# Na 3p photoionisation in a field: which motion sets the spacing?

I use atomic units, potential energy $-1/r+Fz$ with $F>0$, and final states with $m=0$. The Na$^+$ core is modelled as a point charge. Uphill is $+z$, downhill is $-z$, and $E=0$ is the zero-field threshold. The field is 3.6 kV/cm.

## Wrong attempt (the answer below is wrong)

The electron leaves downhill, so I blame the $\eta$ motion for the structure. With $z=-s$, the potential $-1/s-Fs$ has its top at $s=F^{-1/2}$. I let the electron turn there:

$$T_{\rm wrong}=2\int_0^{F^{-1/2}}\frac{ds}{\sqrt{2(1/s+Fs)}}=0.8019\,F^{-3/4}.$$

Then $2\pi/T_{\rm wrong}$ gives a spacing of 41.6 cm$^{-1}$.

## Symptom

At the supposed turning point, $E=0$ gives $\dot s^2=2(1/s+Fs)=4\sqrt F$, not zero. The barrier top lies at $-2\sqrt F$, below the threshold. The electron passes over it and does not return.

Where on the axis can an electron with $E=0$ turn back? The potential energy is plotted against the distance $|z|$ from the core, uphill and downhill, at a field of 3.6 kV/cm. At $|z|=F^{-1/2}$, here 63.2 nm, the uphill curve reaches $E=0$ and the electron turns, whereas the downhill curve has its top there, 367 cm$^{-1}$ below $E=0$.

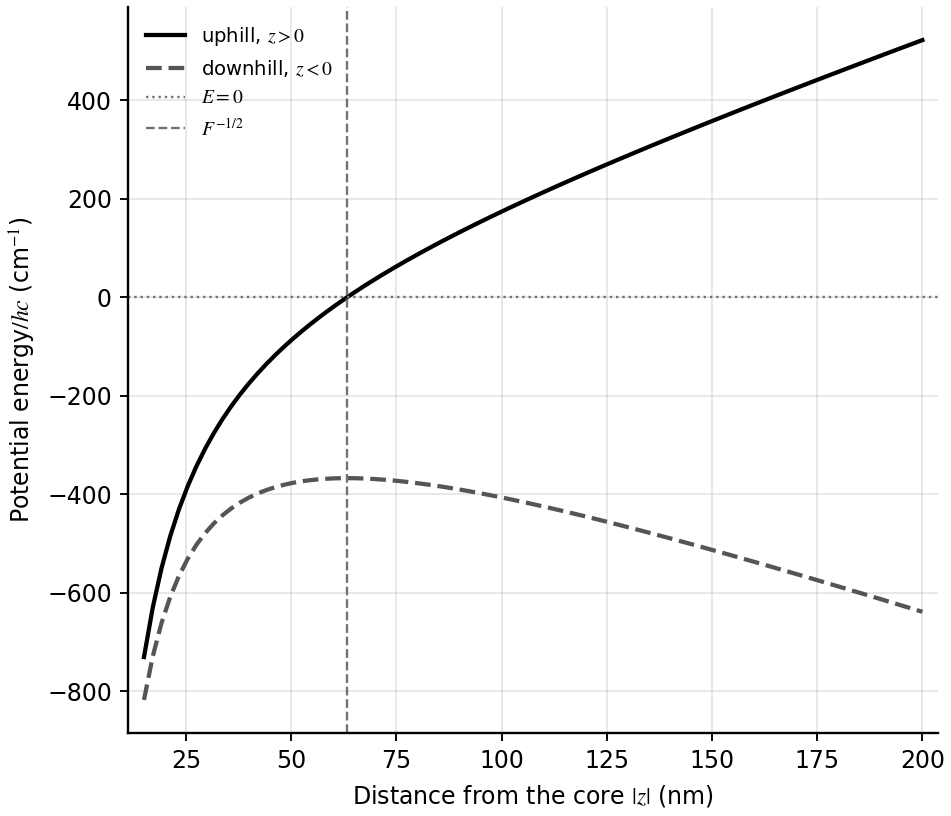

**Faulty line:** "I let the electron turn there." It gives the unbound $\eta$ motion a period.

## Mended derivation

With $\xi=r+z$, $\eta=r-z$ and $Z_1+Z_2=1$, the $m=0$ motion separates:

$$p_\xi^2=\frac E2+\frac{Z_1}{\xi}-\frac{F\xi}{4},\qquad p_\eta^2=\frac E2+\frac{Z_2}{\eta}+\frac{F\eta}{4}.$$

For $E\ge0$ and $Z_2\ge0$, $p_\eta^2$ is positive at every $\eta>0$, so $\eta$ has no outer turning point. The term $-F\xi/4$ does bind $\xi$, and I quantise it semiclassically:

$$\int_0^{\xi_m}p_\xi\,d\xi=\pi\left(n_1+\tfrac12\right).$$

My premise for the spectrum is that successive maxima belong to successive $n_1$ at $Z_1=1$, $Z_2=0$. This is the orbit launched uphill along the axis, where $\xi=2z$ and $p_\xi=\dot z/2$. I differentiate at fixed $Z_1$; the endpoint term vanishes because $p_\xi(\xi_m)=0$:

$$\pi\frac{dn_1}{dE}=\int_0^{\xi_m}\frac{d\xi}{4p_\xi}=\int_0^{z_m}\frac{dz}{\dot z}=\frac T2.$$

The local spacing is therefore $\Delta E=dE/dn_1=2\pi/T$. Energy conservation gives $\dot z^2=2(E+1/z-Fz)$. With $z=uF^{-1/2}$ and $\varepsilon=E/\sqrt F$,

$$T=\sqrt2\,F^{-3/4}\int_0^{u_m}\sqrt{\frac{u}{1+\varepsilon u-u^2}}\,du,\qquad u_m=\frac{\varepsilon+\sqrt{\varepsilon^2+4}}2.$$

At $E=0$ the integral is $\tfrac12B(\tfrac34,\tfrac12)$, with $B$ the beta function, so

$$T=\frac{B(\frac34,\frac12)}{\sqrt2}F^{-3/4}=1.694\,F^{-3/4},\qquad \Delta E=3.708\,F^{3/4}.$$

In laboratory units, $\Delta E/(hc)=7.54$ cm$^{-1}$ × ($F$ in kV/cm)$^{3/4}$.

## Size of the error

At 3.6 kV/cm the model gives:

| Quantity | Value |
|---|---|
| Uphill period at $E=0$ | 1.69 ps |
| Correct spacing at $E=0$ | 19.7 cm$^{-1}$ |
| Wrong spacing at $E=0$ | 41.6 cm$^{-1}$ |
| Excess of the wrong spacing | 21.9 cm$^{-1}$ |
| Wrong/correct | 2.11 |
| Correct local spacing 50 cm$^{-1}$ above threshold | 17.0 cm$^{-1}$ |

The slip makes the threshold spacing too large by the factor 2.11. At the energy in the last row, the uphill period is longer than at threshold and the spacing is smaller.